\section*{Uphill boron diffusion: the uniform Fermi level assumption}

An interstitial gradient can drive boron up its own concentration gradient. A simple criterion compares $d\ln S/dx$ with $d\ln C/dx$ and assumes a uniform Fermi level relative to the band edges. If boron alone sets the hole concentration, dropping that assumption raises the threshold.

\subsection*{Where the assumption enters}

Let $x$ be depth into the silicon and $J$ the boron flux, positive inward. $C$ is the substitutional boron concentration, and $S$ is the concentration of neutral interstitials divided by its equilibrium value. In the model, boron moves only as a neutral pair, formed in local equilibrium by
\begin{equation}
\mathrm{B}^- + \mathrm{I}^0 + \mathrm{h}^+ \rightleftharpoons (\mathrm{BI})^0 .
\end{equation}
Pairs are dilute, so $C$ also stands for total boron. Mass action makes their concentration proportional to $SCp$, where $p$ is the hole concentration. A neutral pair has no drift term. With uniform temperature, pair diffusivity and equilibrium constants,
\begin{equation}
J = -D_i\,\frac{d}{dx}\!\left(S\,C\,\frac{p}{n_i}\right),
\label{eq:flux}
\end{equation}
where $n_i$ is the intrinsic carrier concentration and $D_i$ is the boron diffusivity at $S=1$, $p=n_i$.

The assumption enters here: if $p$ is uniform, it leaves the derivative. With $D^*=D_i\,p/n_i$,
\begin{equation}
J=-D^*\,\frac{d(SC)}{dx}.
\end{equation}
Flux is then uphill when $d\ln S/dx$ opposes $d\ln C/dx$ and exceeds it in magnitude. Zero flux requires $C\propto 1/S$.

\subsection*{The first correction}

Now let boron set the hole concentration. Assume local neutrality, $p-n=C$, with no other charged species counted, and nondegenerate carriers in equilibrium, $pn=n_i^2$. Then
\begin{equation}
p=\frac{C}{2}+\sqrt{\frac{C^2}{4}+n_i^2},
\qquad
\frac{d\ln p}{dx}=\chi\,\frac{d\ln C}{dx},
\qquad
\chi=\frac{C}{\sqrt{C^2+4n_i^2}} .
\end{equation}
Expanding the derivative in \eqref{eq:flux} gives
\begin{equation}
J=-D_i\,S\,C\,\frac{p}{n_i}\left[\frac{d\ln S}{dx}+(1+\chi)\frac{d\ln C}{dx}\right].
\end{equation}
Uphill flux therefore needs opposing gradients and
\begin{equation}
\left|\frac{d\ln S}{dx}\right|>(1+\chi)\left|\frac{d\ln C}{dx}\right|,
\qquad
\chi=\frac{C}{2n_i}+O\!\left(\frac{C^3}{n_i^3}\right).
\end{equation}
The first correction to the threshold factor is $C/(2n_i)$. Zero flux now requires $SCp$ to be uniform, so $d\ln C/d\ln S=-1/(1+\chi)$.

\subsection*{Size near a recombining surface}

Take a model layer of thickness $L=$ 20 nm at 750 $^\circ$C. The surface holds $S=1$, and $S$ rises linearly to an assumed 100 at depth $L$. At mid-depth,
\begin{equation}
\frac{d\ln S}{dx}=\frac{2(S_L-1)}{L(S_L+1)},
\end{equation}
where $S_L=S(L)$. This equals 0.0980 nm$^{-1}$.

Assume $n_i=$ 2 × 10¹⁸ cm$^{-3}$ and, at mid-depth, $C=$ 10¹⁸ cm$^{-3}$, falling inward with a decay length of 11.5 nm. The first correction raises the threshold by 25\%; the full $\chi$ gives 24.3\%.

\begin{center}
\begin{tabular}{lcc}
Treatment & Required $d\ln S/dx$ (nm$^{-1}$) & Flux \\ \hline
Uniform $p$ & 0.0870 & uphill, to surface \\
First correction & 0.109 & downhill, inward \\
Full $\chi$ & 0.108 & downhill, inward
\end{tabular}
\end{center}

For this model profile, the correction reverses the direction of boron flux at mid-depth.

The full threshold overtakes the gradient supplied by the layer at $C=$ 5.1 × 10¹⁷ cm$^{-3}$, whereas the uniform-$p$ threshold stays below it throughout. The first correction follows the full result at low $C$ but overshoots it at high $C$, where $\chi$ levels off. The plot shows the required $d\ln S/dx$ against the mid-depth boron concentration, with $n_i=$ 2 × 10¹⁸ cm$^{-3}$, the boron decay length of 11.5 nm and the profile of $S$ held fixed.

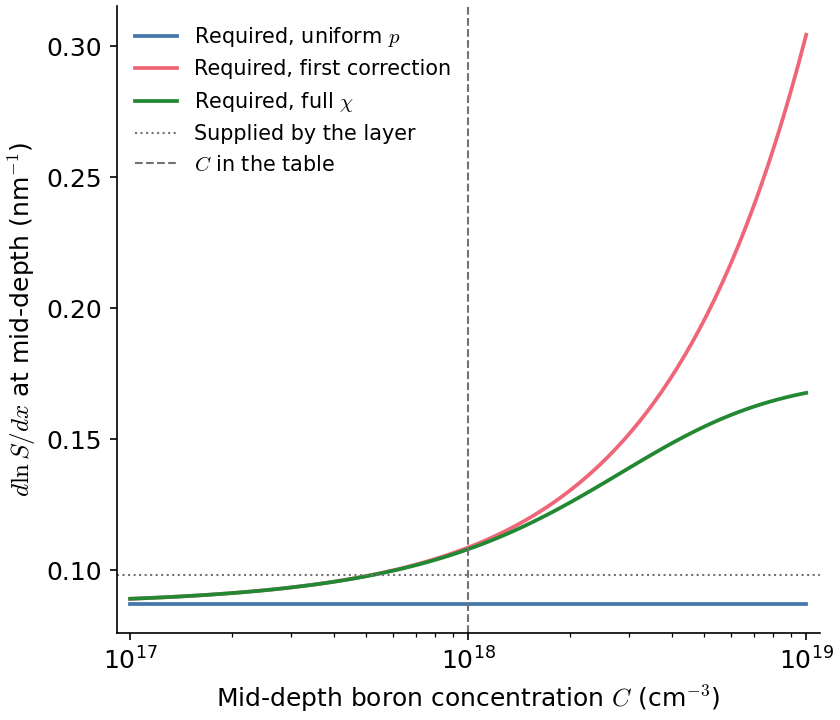

